# The $1/Z$ series for the energy of an atom and for its parts

## 1. Premises

Take $N$ nonrelativistic electrons around a fixed point nucleus of charge $Z$, interacting through Coulomb forces. In atomic units (lengths in bohr, energies in hartree) the Hamiltonian is $H=T+V_{ne}+V_{ee}$, with

$$T=-\frac12\sum_i\nabla_i^2,\qquad V_{ne}=-Z\sum_i\frac1{r_i},\qquad V_{ee}=\sum_{i<j}\frac1{r_{ij}}.$$

Along an isoelectronic sequence $N$ is fixed, and we treat $Z$ as a continuous positive parameter. The derivation rests on three premises.

1. Wave functions are normalised and antisymmetric in the electrons. They lie in one symmetry sector, with fixed total orbital angular momentum, total spin, projections of both, and parity.
2. The state $\psi$ that we follow is a bound eigenstate of energy $E(Z)$. It depends differentiably on $Z$ from the charge of interest upward.
3. As $Z\to\infty$, $E/Z^2$ tends to an isolated eigenvalue of finite multiplicity of the operator $H_0$ defined in (1) below.

Brackets $\langle\cdots\rangle$ without a named state mean expectation values in $\psi$. At each prompt, work out your answer before reading on.

## 2. Scaling the coordinates

> **Predict.** Substitute $\mathbf r_i=\boldsymbol\rho_i/Z^p$. Which exponent $p$ gives $T$ and $V_{ne}$ the same power of $Z$? What power does $V_{ee}$ then carry?

Each Laplacian gains a factor $Z^{2p}$ and each inverse distance a factor $Z^p$. The three operators therefore carry $Z^{2p}$, $Z^{1+p}$ and $Z^p$. The first two match for $p=1$, which leaves the repulsion one power of $Z$ behind. With $\lambda=1/Z$,

$$H=Z^2\,(H_0+\lambda W),\qquad H_0=\sum_i\left(-\frac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad W=\sum_{i<j}\frac1{\rho_{ij}}. \tag{1}$$

Write $\psi(\mathbf r_1,\dots,\mathbf r_N)=Z^{3N/2}\phi(Z\mathbf r_1,\dots,Z\mathbf r_N)$, with spins suppressed. The prefactor cancels the change of volume element, so $\phi$ is normalised. Dividing $H\psi=E\psi$ by $Z^2$ gives

$$(H_0+\lambda W)\phi=\varepsilon(\lambda)\phi,\qquad E(Z)=Z^2\varepsilon(1/Z). \tag{2}$$

Neither $H_0$ nor $W$ contains $Z$. One function $\varepsilon(\lambda)$ thus describes the state along the whole sequence.

## 3. The energy series

The operator $H_0$ is self-adjoint, and Hardy's inequality makes the Coulomb repulsion $W$ bounded relative to it. With premise 3, the Rellich–Kato theorem applies: the level splits into branches whose energies and eigenfunctions are analytic near $\lambda=0$. On our branch, write $\varepsilon=\sum_nE_n\lambda^n$ and $\phi=\sum_n\phi_n\lambda^n$. For $1/Z$ inside the radius of convergence, (2) becomes

$$E=\sum_{n=0}^\infty E_nZ^{2-n}=E_0Z^2+E_1Z+E_2+\frac{E_3}{Z}+\cdots. \tag{3}$$

Collecting the powers $\lambda^0$ and $\lambda^1$ in (2) gives

$$(H_0-E_0)\phi_0=0,\qquad (H_0-E_0)\phi_1=(E_1-W)\phi_0. \tag{4}$$

Since $H_0$ is a sum of hydrogen Hamiltonians, $E_0=-\sum_i1/(2\nu_i^2)$, where $\nu_i$ are the principal quantum numbers of the occupied orbitals.

> **Predict.** Suppose several orthonormal functions $\Phi_a$ of the sector share the energy $E_0$. What selects the combination $\phi_0=\sum_ac_a\Phi_a$?

Project the second equation of (4) on $\Phi_a$. The left side vanishes, because $H_0$ is Hermitian and $H_0\Phi_a=E_0\Phi_a$. What remains is

$$\sum_bW_{ab}c_b=E_1c_a,\qquad W_{ab}=\langle\Phi_a|W|\Phi_b\rangle. \tag{5}$$

Thus $\phi_0$ is an eigenvector of the repulsion matrix, and $E_1=\langle\phi_0|W|\phi_0\rangle$ is its eigenvalue. For small positive $\lambda$, the lowest branch belongs to the smallest eigenvalue.

## 4. The electron repulsion

Let a Hermitian operator $A(g)$ have a normalised eigenfunction $\chi$, differentiable in $g$, with eigenvalue $a(g)$. Differentiate $a=\langle\chi|A|\chi\rangle$. The two terms containing $d\chi/dg$ add up to $a\,d\langle\chi|\chi\rangle/dg=0$, which leaves the Hellmann–Feynman theorem:

$$\frac{da}{dg}=\left\langle\chi\left|\frac{\partial A}{\partial g}\right|\chi\right\rangle. \tag{6}$$

> **Predict.** Apply (6) to the scaled equation (2). What weight multiplies the term $E_nZ^{2-n}$ in $\langle V_{ee}\rangle$?

With $g=\lambda$, the theorem gives $\varepsilon'(\lambda)=\langle\phi|W|\phi\rangle$. By (1), $V_{ee}=Z^2\lambda W$. The operation $\lambda\,d/d\lambda$ multiplies $\lambda^n$ by $n$, and a power series may be differentiated term by term inside its radius of convergence. Hence

$$\langle V_{ee}\rangle=Z\,\varepsilon'(1/Z)=\sum_{n=0}^\infty nE_nZ^{2-n}=E_1Z+2E_2+\frac{3E_3}{Z}+\cdots. \tag{7}$$

The weight is $n$, so the repulsion has no $Z^2$ term.

## 5. The nuclear attraction

> **Predict.** In the unscaled Hamiltonian, $Z$ appears in $V_{ne}$ and nowhere else. Use this to find $\langle V_{ne}\rangle$. Which coefficient $E_n$ drops out?

At fixed $\mathbf r_i$ we have $\partial H/\partial Z=V_{ne}/Z$. Equation (6) with $g=Z$ gives $\langle V_{ne}\rangle=Z\,dE/dZ$. The operation $Z\,d/dZ$ multiplies $Z^{2-n}$ by $2-n$, so

$$\langle V_{ne}\rangle=\sum_{n=0}^\infty(2-n)E_nZ^{2-n}=2E_0Z^2+E_1Z-\frac{E_3}{Z}-\cdots. \tag{8}$$

The coefficient $E_2$ drops out: the attraction has no term independent of $Z$.

## 6. The kinetic energy

> **Predict.** The three parts must add up to $E$. What weight is left for $\langle T\rangle$?

The weight is $1-n-(2-n)=-1$ in every order. The same conclusion follows without a series. Applying the chain rule to (2), with $d\lambda/dZ=-1/Z^2$, gives

$$\langle V_{ne}\rangle=Z\frac{d}{dZ}\left[Z^2\varepsilon(1/Z)\right]=2Z^2\varepsilon-Z\varepsilon'=2E-\langle V_{ee}\rangle.$$

The total potential energy is therefore $2E$, and

$$\langle T\rangle=-E=-\sum_{n=0}^\infty E_nZ^{2-n}. \tag{9}$$

This is the virial theorem for Coulomb forces. The series in (3) and (7)–(9) require $1/Z$ to lie inside the radius of convergence. The relations $\langle V_{ee}\rangle=Z\varepsilon'$, $\langle V_{ne}\rangle=Z\,dE/dZ$ and $\langle T\rangle=-E$ hold wherever premise 2 does.

## 7. Concavity

From here on, add a fourth premise: the state is the **lowest of its sector**. By the variational principle, $\varepsilon(\lambda)$ is then the minimum of $\langle\chi|H_0+\lambda W|\chi\rangle$ over the normalised functions $\chi$ of that sector.

> **Predict.** For each fixed $\chi$, this expectation value is a straight line in $\lambda$. Which way does the minimum of a family of straight lines bend?

Take $\lambda=\theta\lambda_1+(1-\theta)\lambda_2$ with $0\le\theta\le1$, and let $\phi$ be the lowest state at $\lambda$. Linearity gives

$$\varepsilon(\lambda)=\theta\,\langle\phi|H_0+\lambda_1W|\phi\rangle+(1-\theta)\,\langle\phi|H_0+\lambda_2W|\phi\rangle.$$

The function $\phi$ is an admissible trial function at both $\lambda_1$ and $\lambda_2$. Each expectation value is therefore at least the lowest eigenvalue there:

$$\varepsilon(\lambda)\ge\theta\,\varepsilon(\lambda_1)+(1-\theta)\,\varepsilon(\lambda_2). \tag{10}$$

So **$E/Z^2$ is a concave function of $1/Z$**, and its slope cannot increase with $\lambda$. In particular $E_2=\varepsilon''(0)/2\le0$. The slope of the chord from $0$ to $\lambda>0$ lies between the slopes at its ends:

$$\varepsilon'(\lambda)\le\frac{\varepsilon(\lambda)-E_0}{\lambda}\le E_1. \tag{11}$$

With (2) and (7), this gives $E\le E_0Z^2+E_1Z$ and $\langle V_{ee}\rangle\le E_1Z$.

## 8. Sharper bounds from a variable scale

Divide (8) and (9) by $Z^2$ and let $Z\to\infty$. This shows that $\phi_0$ has scaled kinetic energy $-E_0$ and scaled nuclear attraction $2E_0$. Now use the trial function $\eta^{3N/2}\phi_0(\eta\boldsymbol\rho_1,\dots,\eta\boldsymbol\rho_N)$ with $\eta>0$, which lies in the same sector.

> **Predict.** How does its energy depend on $\eta$, and where is the minimum?

As in Section 2, the kinetic energy gains a factor $\eta^2$ and each Coulomb term a factor $\eta$:

$$\tilde\varepsilon(\eta)=-E_0\eta^2+(2E_0+\lambda E_1)\,\eta.$$

Because $E_0<0$, this parabola has a minimum. Its derivative vanishes at

$$\eta=1-\frac{\sigma}{Z},\qquad \sigma=-\frac{E_1}{2E_0},$$

where $\tilde\varepsilon=E_0\eta^2$. For $Z>\sigma$, the variational principle gives

$$E\le\tilde E=E_0(Z-\sigma)^2=E_0Z^2+E_1Z+E_0\sigma^2. \tag{12}$$

The parts of this trial energy are

$$\tilde T=-\tilde E,\qquad \tilde V_{ne}=2E_0Z(Z-\sigma),\qquad \tilde V_{ee}=E_1(Z-\sigma). \tag{13}$$

Multiplied out, the last two read $2E_0Z^2+E_1Z$ and $E_1Z+2E_0\sigma^2$. They carry the weights of (8) and (7), with $E_0\sigma^2$ in place of $E_2$.

Three bounds on the eigenstate follow. Compare (3) with (12) as $Z\to\infty$ for the first, and combine (9) with (12) for the second. For the third, insert (12) in the chord of (11) and multiply by $Z$:

$$E_2\le E_0\sigma^2,\qquad \langle T\rangle\ge-\tilde E,\qquad \langle V_{ee}\rangle\le E_1Z+E_0\sigma^2. \tag{14}$$

## 9. Numerical illustration: Be to O⁴⁺

Take $N=4$ and the lowest even-parity $^1S$ state, with premise 2 assumed for $Z\ge4$. The Pauli principle allows two electrons with $\nu=1$, and the other two have $\nu=2$. Thus $E_0=-1-\tfrac14=-\tfrac54$. This level is isolated and lies below the continuum of $H_0$, which begins at $-\tfrac98$.

> **Predict.** Is $1s^22s^2$ the single configuration of this sector with energy $E_0$?

It is not, since $2s$ and $2p$ are degenerate in $H_0$. The configuration $1s^22s2p$ has odd parity and is excluded, but $1s^22p^2$ contains one $^1S$ term. Use real orbitals and normalised Slater determinants, with a bar for spin down:

$$\Phi_a=|1s\,\overline{1s}\,2s\,\overline{2s}|,\qquad \Phi_b=\frac1{\sqrt3}\sum_{q=x,y,z}|1s\,\overline{1s}\,2p_q\,\overline{2p_q}|.$$

Double occupation makes each determinant a singlet, and the sum over $q$ is invariant under rotations.

For orbitals $u$ and $v$, let $J_{u,v}$ be the Coulomb integral between the densities $u^2$ and $v^2$. Let $K_{u,v}$ be that between two copies of the product $uv$. With $x$ and $y$ standing for $2p_x$ and $2p_y$, the Slater–Condon rules give

$$\begin{aligned}W_{aa}&=J_{1s,1s}+4J_{1s,2s}-2K_{1s,2s}+J_{2s,2s},\\ W_{bb}&=J_{1s,1s}+4J_{1s,x}-2K_{1s,x}+J_{x,x}+2K_{x,y},\\ W_{ab}&=\sqrt3\,K_{2s,x}.\end{aligned}$$

The multipole expansion of $1/\rho_{12}$ reduces these to radial integrals,

$$R^k[f,g]=\int_0^\infty\rho^k\left[f(\rho)Y_g(\rho)+g(\rho)Y_f(\rho)\right]d\rho,\qquad Y_f(\rho)=\int_\rho^\infty\frac{f(s)}{s^{k+1}}\,ds.$$

Define $F^k(u,v)=R^k[P_u^2,P_v^2]$ and $G^k(u,v)=R^k[P_uP_v,P_uP_v]$. Here $P$ is $\rho$ times the hydrogen radial function:

$$P_{1s}=2\rho e^{-\rho},\qquad P_{2s}=\frac{\rho}{\sqrt2}\left(1-\frac\rho2\right)e^{-\rho/2},\qquad P_{2p}=\frac{\rho^2e^{-\rho/2}}{2\sqrt6}.$$

The angular integrals give $J=F^0$ when at least one orbital is of $s$ type. They give $K=G^0$ for two $s$ orbitals and $K=G^1/3$ for an $s$ and a $p$ orbital. Within the $2p$ shell, $J_{x,x}=F^0+\tfrac4{25}F^2$ and $K_{x,y}=\tfrac3{25}F^2$. Therefore

$$\begin{aligned}W_{aa}&=F^0(1s,1s)+4F^0(1s,2s)-2G^0(1s,2s)+F^0(2s,2s),\\ W_{bb}&=F^0(1s,1s)+4F^0(1s,2p)-\tfrac23G^1(1s,2p)+F^0(2p,2p)+\tfrac25F^2(2p,2p),\\ W_{ab}&=G^1(2s,2p)/\sqrt3.\end{aligned}$$

Each radial integrand is a polynomial times an exponential. For $f=P_{1s}^2$ and $k=0$, one finds $Y_f=(2\rho+1)e^{-2\rho}$, so

$$F^0(1s,1s)=8\int_0^\infty\rho^2(2\rho+1)e^{-4\rho}\,d\rho=\frac58.$$

The same two integrations give the others.

| Integral | Value | Integral | Value |
|---|---|---|---|
| $F^0(1s,2s)$ | 0.209877 | $G^1(1s,2p)$ | 0.051212 |
| $G^0(1s,2s)$ | 0.021948 | $F^0(2p,2p)$ | 0.181641 |
| $F^0(2s,2s)$ | 0.150391 | $F^2(2p,2p)$ | 0.087891 |
| $F^0(1s,2p)$ | 0.242798 | $G^1(2s,2p)$ | 0.087891 |

The matrix elements are $W_{aa}=$ 1.57100, $W_{bb}=$ 1.77885 and $W_{ab}=$ 0.05074.

> **Predict.** Does $E_1$ lie above or below $W_{aa}$? Does the admixture of $\Phi_b$ vanish as $Z\to\infty$?

With $\Delta=(W_{bb}-W_{aa})/2$, the lower solution of (5) is

$$E_1=\frac{W_{aa}+W_{bb}}2-\sqrt{\Delta^2+W_{ab}^2},\qquad c_b^2=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+W_{ab}^2}}\right).$$

This gives $E_1=$ 1.55927, which lies below $W_{aa}$ by 0.0117. Equation (5) contains no $Z$, so the weight of $1s^22p^2$ tends to the nonzero limit $c_b^2=$ 0.0507.

The screening constant is $\sigma=$ 0.6237, and (14) shows that $E_2$ is at most -0.4863. Equations (12)–(14) then give the following values, in hartree.

| Species | $Z$ | $\tilde E$ (upper bound on $E$) | $\tilde V_{ne}$ | $\tilde V_{ee}$ | Upper bound on $\langle V_{ee}\rangle$ |
|---|---|---|---|---|---|
| Be | 4 | -14.249 | -33.763 | 5.265 | 5.751 |
| B⁺ | 5 | -23.940 | -54.704 | 6.824 | 7.310 |
| C²⁺ | 6 | -36.131 | -80.644 | 8.383 | 8.869 |
| N³⁺ | 7 | -50.821 | -111.585 | 9.942 | 10.429 |
| O⁴⁺ | 8 | -68.012 | -147.526 | 11.502 | 11.988 |

The columns $\tilde V_{ne}$ and $\tilde V_{ee}$ belong to the trial function and add up to $2\tilde E$ in each row, apart from rounding. By (13), the ratio of repulsion to attraction in that function is $\tilde V_{ee}/|\tilde V_{ne}|=\sigma/Z$, which falls from 0.156 for Be to 0.0780 for O⁴⁺. By (14), the kinetic energy of the eigenstate is at least 14.249 hartree for Be and at least 68.012 hartree for O⁴⁺.

How much does the variable scale sharpen the first-order bound on the energy along this sequence? The plot shows the upper bounds on $E/Z^2$ from (11) and (12) against $\lambda=1/Z$, with $E_0=-\tfrac54$ and $E_1=$ 1.55927: the parabola $E_0(1-\sigma\lambda)^2$ touches the line $E_0+E_1\lambda$ at $\lambda=0$ and bends below it, and the exact $\varepsilon(\lambda)$ lies on or below the parabola. The gap $|E_0|\sigma^2\lambda^2$ grows from 0.0076 hartree for O⁴⁺ to 0.0304 hartree for Be, which lowers the bound on $E$ itself by the same 0.486 hartree at every $Z$.

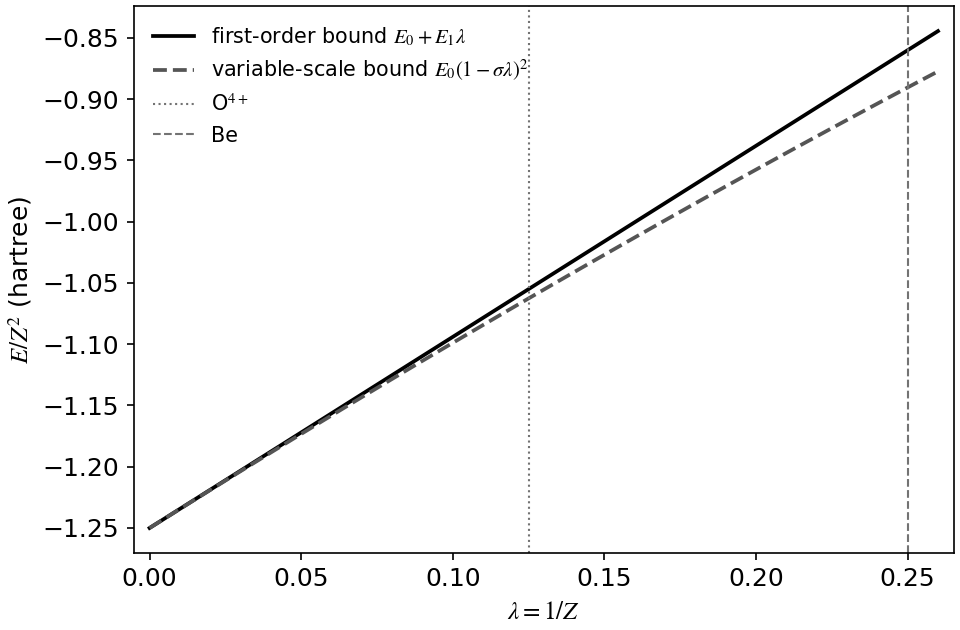

